\section{Temperature ramp that cancels depletion in a tube reactor}

A gas that deposits a film along a tube loses precursor on the way, so at constant temperature the film grows more slowly downstream. A temperature that rises along the tube raises the rate constant and can compensate for this loss. This section derives the required profile, the conversion that belongs to it, and the error caused by a wrong design conversion or by the omitted change of gas density.

\subsection{Premises and conventions}

The coordinate $z$ runs from the inlet, $z=0$, to the end of the deposition zone, $z=L$. Temperatures $T$ in formulas are absolute, $R$ is the molar gas constant, and the subscript 0 marks inlet values. The premises are as follows.

\begin{enumerate}
\item The reactor is in steady state and in plug flow: composition and temperature are uniform over each cross section, and the precursor moves along $z$ by convection alone.
\item The total molar flow $F_t$ is constant. With precursor mole fraction $y$, the precursor flow is $F=yF_t$, with inlet value $F_0=y_0F_t$.
\item Deposition is the sole sink of precursor. The depositing area per unit tube length, $s$, is constant and includes every surface on which film grows.
\item The molar deposition rate per unit area is first order in the precursor concentration $C$,
\begin{equation}
r=k(T)\,C,\qquad k(T)=A\,e^{-E/(RT)},
\label{eq:rate}
\end{equation}
with constant $A>0$ and molar activation energy $E>0$. The surface and the gas at the same $z$ share the temperature $T(z)$, and the gas at the surface has the concentration $C(z)$.
\item Each precursor molecule consumed adds one formula unit to the film. With a constant molar density $n_f$ of formula units in the film, the growth rate is $G=r/n_f$.
\item The gas is ideal and the pressure $p$ is uniform. The total concentration $p/(RT)$ is replaced by its inlet value $p/(RT_0)$. The last subsection of the derivation removes this replacement.
\end{enumerate}

Define the local conversion $\xi(z)=1-F(z)/F_0$ and the total conversion $X=\xi(L)$. Since $F_t$ is constant, $y/y_0=F/F_0=1-\xi$. Premise 6 then gives
\begin{equation}
C(z)=C_0\,[1-\xi(z)],\qquad C_0=\frac{y_0\,p}{RT_0}.
\label{eq:conc}
\end{equation}

\subsection{Uniform growth fixes the conversion profile}

In a slice of length $dz$ the precursor flow drops by the amount deposited on the area $s\,dz$. Hence $dF/dz=-s\,r$, or
\begin{equation}
F_0\frac{d\xi}{dz}=s\,r(z),\qquad \xi(0)=0.
\label{eq:balance}
\end{equation}
Because $n_f$ is constant, uniform $G$ means uniform $r$, equal to its inlet value $r_0=k(T_0)C_0$. The right side of (\ref{eq:balance}) is then constant, and integration gives
\begin{equation}
\xi(z)=\frac{s\,r_0}{F_0}\,z=X\frac{z}{L},\qquad X=D,\qquad D\equiv\frac{s\,L\,r_0}{F_0}.
\label{eq:linear}
\end{equation}
The number $D$ compares the deposition that the whole area would support at inlet conditions with the precursor supplied. Under uniform growth it equals the total conversion, so $X$ is fixed by the inlet state, the area and the flow.

At constant temperature $T_0$, by contrast, $r=r_0(1-\xi)$, and (\ref{eq:balance}) gives
\begin{equation}
\frac{r(z)}{r_0}=1-\xi(z)=e^{-Dz/L}.
\label{eq:iso}
\end{equation}
The total conversion is then $1-e^{-D}$. This is less than $D$ for $D>0$, since $e^{-D}>1-D$. At the same inlet state the ramp therefore consumes more precursor than the isothermal tube.

\subsection{The ramp}

Insert (\ref{eq:conc}) and (\ref{eq:linear}) into the condition $k(T)C=k(T_0)C_0$ and divide by $k(T_0)C_0$:
\begin{equation}
\exp\!\left[-\frac{E}{R}\left(\frac1{T(z)}-\frac1{T_0}\right)\right]\left(1-X\frac zL\right)=1.
\label{eq:condition}
\end{equation}
For $X<1$ the bracket is positive at every $z$ in the zone. Taking logarithms and solving for $1/T$ yields
\begin{equation}
\boxed{\;\frac1{T(z)}=\frac1{T_0}+\frac RE\,\ln\!\left(1-X\frac zL\right)\;}
\label{eq:ramp}
\end{equation}
The logarithm is negative for $z>0$, so $T$ rises downstream. With $\varepsilon=RT_0/E$ the profile reads
\begin{equation}
T(z)=\frac{T_0}{1+\varepsilon\ln(1-Xz/L)}.
\label{eq:explicit}
\end{equation}
A positive, finite temperature up to $z=L$ requires a positive denominator there, that is, $X<1-e^{-1/\varepsilon}$.

Differentiating (\ref{eq:ramp}) and using $d(1/T)/dz=-T^{-2}\,dT/dz$ gives the slope
\begin{equation}
\frac{dT}{dz}=\frac{RT^2}{E}\,\frac{X/L}{1-Xz/L}.
\label{eq:slope}
\end{equation}
Both factors increase with $z$, so the ramp steepens towards the outlet.

\subsection{Sufficiency, and a wrong design conversion}

Equation (\ref{eq:ramp}) was obtained by assuming uniform growth. To show that the ramp also produces it, let the tube carry the profile (\ref{eq:explicit}) built with a design value $X_d$, with $0<X_d<1-e^{-1/\varepsilon}$, while the operating conditions give some $D>0$. By construction $k(T)/k(T_0)=1/(1-X_dz/L)$. With $u=1-\xi$, the balance (\ref{eq:balance}) becomes
\begin{equation}
\frac{du}{dz}=-\frac DL\,\frac{u}{1-X_dz/L},\qquad u(0)=1.
\end{equation}
Separation of variables gives $\ln u=(D/X_d)\ln(1-X_dz/L)$. Therefore
\begin{equation}
u(z)=\left(1-X_d\frac zL\right)^{D/X_d},\qquad
\frac{r(z)}{r_0}=\frac{k(T)}{k(T_0)}\,u=\left(1-X_d\frac zL\right)^{D/X_d-1}.
\label{eq:mismatch}
\end{equation}
For $X_d=D$ the exponent vanishes and growth is uniform, which proves sufficiency. For $D>X_d$ the exponent is positive and the film thins downstream; for $D<X_d$ it thickens. In the limit $X_d\to0$ the ramp disappears and (\ref{eq:mismatch}) returns the isothermal result (\ref{eq:iso}).

The design value must thus be the conversion reached with the ramp in place. A conversion measured in the isothermal tube, $X_{\rm iso}=1-e^{-D}$, has to be converted first through $D=-\ln(1-X_{\rm iso})$.

\subsection{Effect of the gas density}

Now keep the ideal-gas concentration $C=yp/(RT)$. Equation (\ref{eq:conc}) is replaced by
\begin{equation}
C(z)=C_0\,[1-\xi(z)]\,\frac{T_0}{T(z)}.
\label{eq:density}
\end{equation}
Two questions follow: how uniform is growth if the simple ramp (\ref{eq:ramp}) is kept, and which ramp restores uniformity?

For the first question set $X=D$ and introduce $q(z)=-\ln(1-Xz/L)$. The simple ramp gives $k(T)/k(T_0)=e^q$ and $T_0/T=1-\varepsilon q$. The balance for $u=1-\xi$ is therefore
\begin{equation}
\frac{du}{dz}=-\frac XL\,e^q(1-\varepsilon q)\,u.
\end{equation}
Since $dq/dz=(X/L)e^q$, division gives $du/dq=-(1-\varepsilon q)u$. With $u=1$ at $q=0$, the solution is $u=\exp(-q+\varepsilon q^2/2)$, and
\begin{equation}
\frac{r}{r_0}=e^q(1-\varepsilon q)\,u=(1-\varepsilon q)\,e^{\varepsilon q^2/2}.
\label{eq:residual}
\end{equation}
The first factor is the thinning of the gas by heating. The second is the precursor saved upstream by the reduced deposition. The logarithmic derivative of (\ref{eq:residual}) with respect to $q$ is $\varepsilon[q-1/(1-\varepsilon q)]$. It is negative for $0\le q<1$ with $\varepsilon q<1$, because then $1/(1-\varepsilon q)\ge1>q$. In that range the growth rate falls steadily downstream.

For the second question, uniform $r$ again gives $\xi=Xz/L$, because (\ref{eq:balance}) contains no gas density. Inserting (\ref{eq:density}) into $k(T)C=k(T_0)C_0$ and taking logarithms gives
\begin{equation}
\frac1T=\frac1{T_0}+\frac RE\left[\ln\!\left(1-X\frac zL\right)-\ln\frac T{T_0}\right].
\label{eq:fullramp}
\end{equation}
This is an implicit equation for $T$. The rate at fixed mole fraction varies as $k(T)/T$, and
\begin{equation}
\frac{d}{dT}\ln\frac{k(T)}{T}=\frac{E-RT}{RT^2}.
\end{equation}
It increases with temperature for $RT<E$. For $\varepsilon<1$, the factor gained between $T_0$ and $E/R$ is $\varepsilon e^{1/\varepsilon-1}$. If this factor exceeds $1/(1-X)$, equation (\ref{eq:fullramp}) has one solution in $T_0\le T<E/R$ at each $z$. For $z>0$ this solution lies above $T_0$, so $\ln(T/T_0)>0$, and comparison with (\ref{eq:ramp}) shows that it also lies above the simple ramp. Differentiating the logarithmic condition gives its slope,
\begin{equation}
\frac{dT}{dz}=\frac{RT^2}{E-RT}\,\frac{X/L}{1-Xz/L}.
\end{equation}
At a given $T$ and $z$, retaining the density thus replaces $E$ by $E-RT$ in the slope (\ref{eq:slope}).

\subsection{Numerical illustration: oxide from TEOS}

Consider a model tube in which tetraethoxysilane (TEOS) deposits silicon dioxide at an inlet temperature of 700~$^\circ$C. The zone has length $L=0.8$~m and depositing area per length $s=9$~m$^2$/m. The inlet TEOS flow is $F_0=150$~$\mu$mol/s. The assumed parameters are an inlet growth rate $G_0=0.2$~nm/s, a film molar density $n_f=37000$~mol/m$^3$ and an activation energy $E=190$~kJ/mol. The results below belong to this model.

From (\ref{eq:linear}) with $r_0=n_fG_0$, the conversion under uniform growth is
\begin{equation}
X=\frac{s\,L\,n_f\,G_0}{F_0}=0.355.
\end{equation}
The inlet temperature gives $\varepsilon=RT_0/E=0.0426$. The existence conditions of both ramps are met. The table lists the simple ramp (\ref{eq:explicit}), the ramp (\ref{eq:fullramp}) with the density retained, and the relative growth rate (\ref{eq:iso}) of the tube held at the inlet temperature.

\begin{center}
\begin{tabular}{cccc}
\hline
$z/L$ & simple ramp & ramp with density & isothermal $r/r_0$\\
 & ($^\circ$C) & ($^\circ$C) & \\
\hline
0 & 700.0 & 700.0 & 1\\
1/4 & 703.9 & 704.0 & 0.915\\
1/2 & 708.2 & 708.5 & 0.837\\
3/4 & 713.0 & 713.6 & 0.766\\
1 & 718.5 & 719.4 & 0.701\\
\hline
\end{tabular}
\end{center}

The simple ramp rises by 18.5~K over the zone, and retaining the density adds 0.8~K at the outlet. If the simple ramp is used in a gas whose density follows the ideal-gas law, (\ref{eq:residual}) gives an outlet growth rate of 0.985 times the inlet value. Here $q(L)=0.439$ is below 1, so this is the lowest value in the zone.

Finally, keep the simple ramp and the constant-density premise, but lower the total flow by a fraction 0.1 at unchanged inlet mole fraction and pressure. The inlet rate stays the same, while $D$ rises to 0.395. Equation (\ref{eq:mismatch}) with $X_d=X$ then gives an outlet growth rate of 0.952 times the inlet value.

The plot below compares the relative growth rate $r/r_0$ along the isothermal tube with the two imperfect cases of the simple ramp, all for an inlet temperature of 700~$^\circ$C and a ramp designed for $X=0.355$. The reduced-flow curve, like the isothermal one, is drawn at constant gas density. Both ramp curves stay much closer to uniform growth than the isothermal curve, and the reduced flow causes a larger deviation than the gas density.

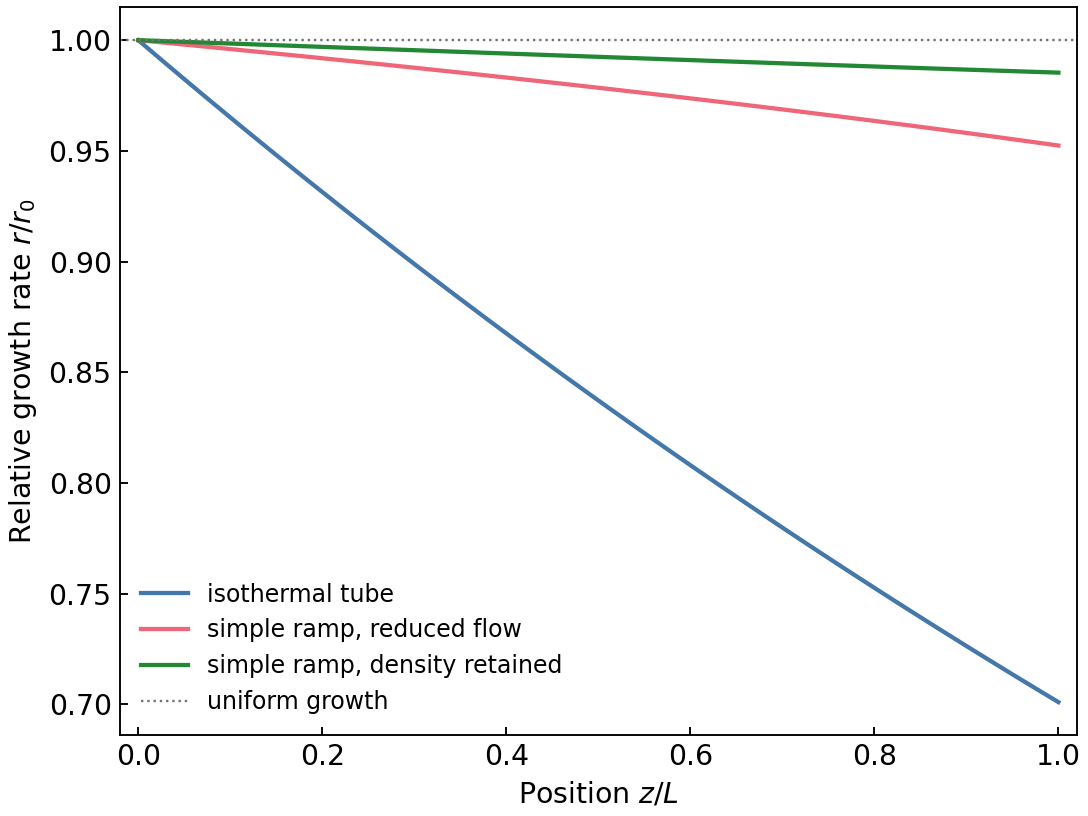

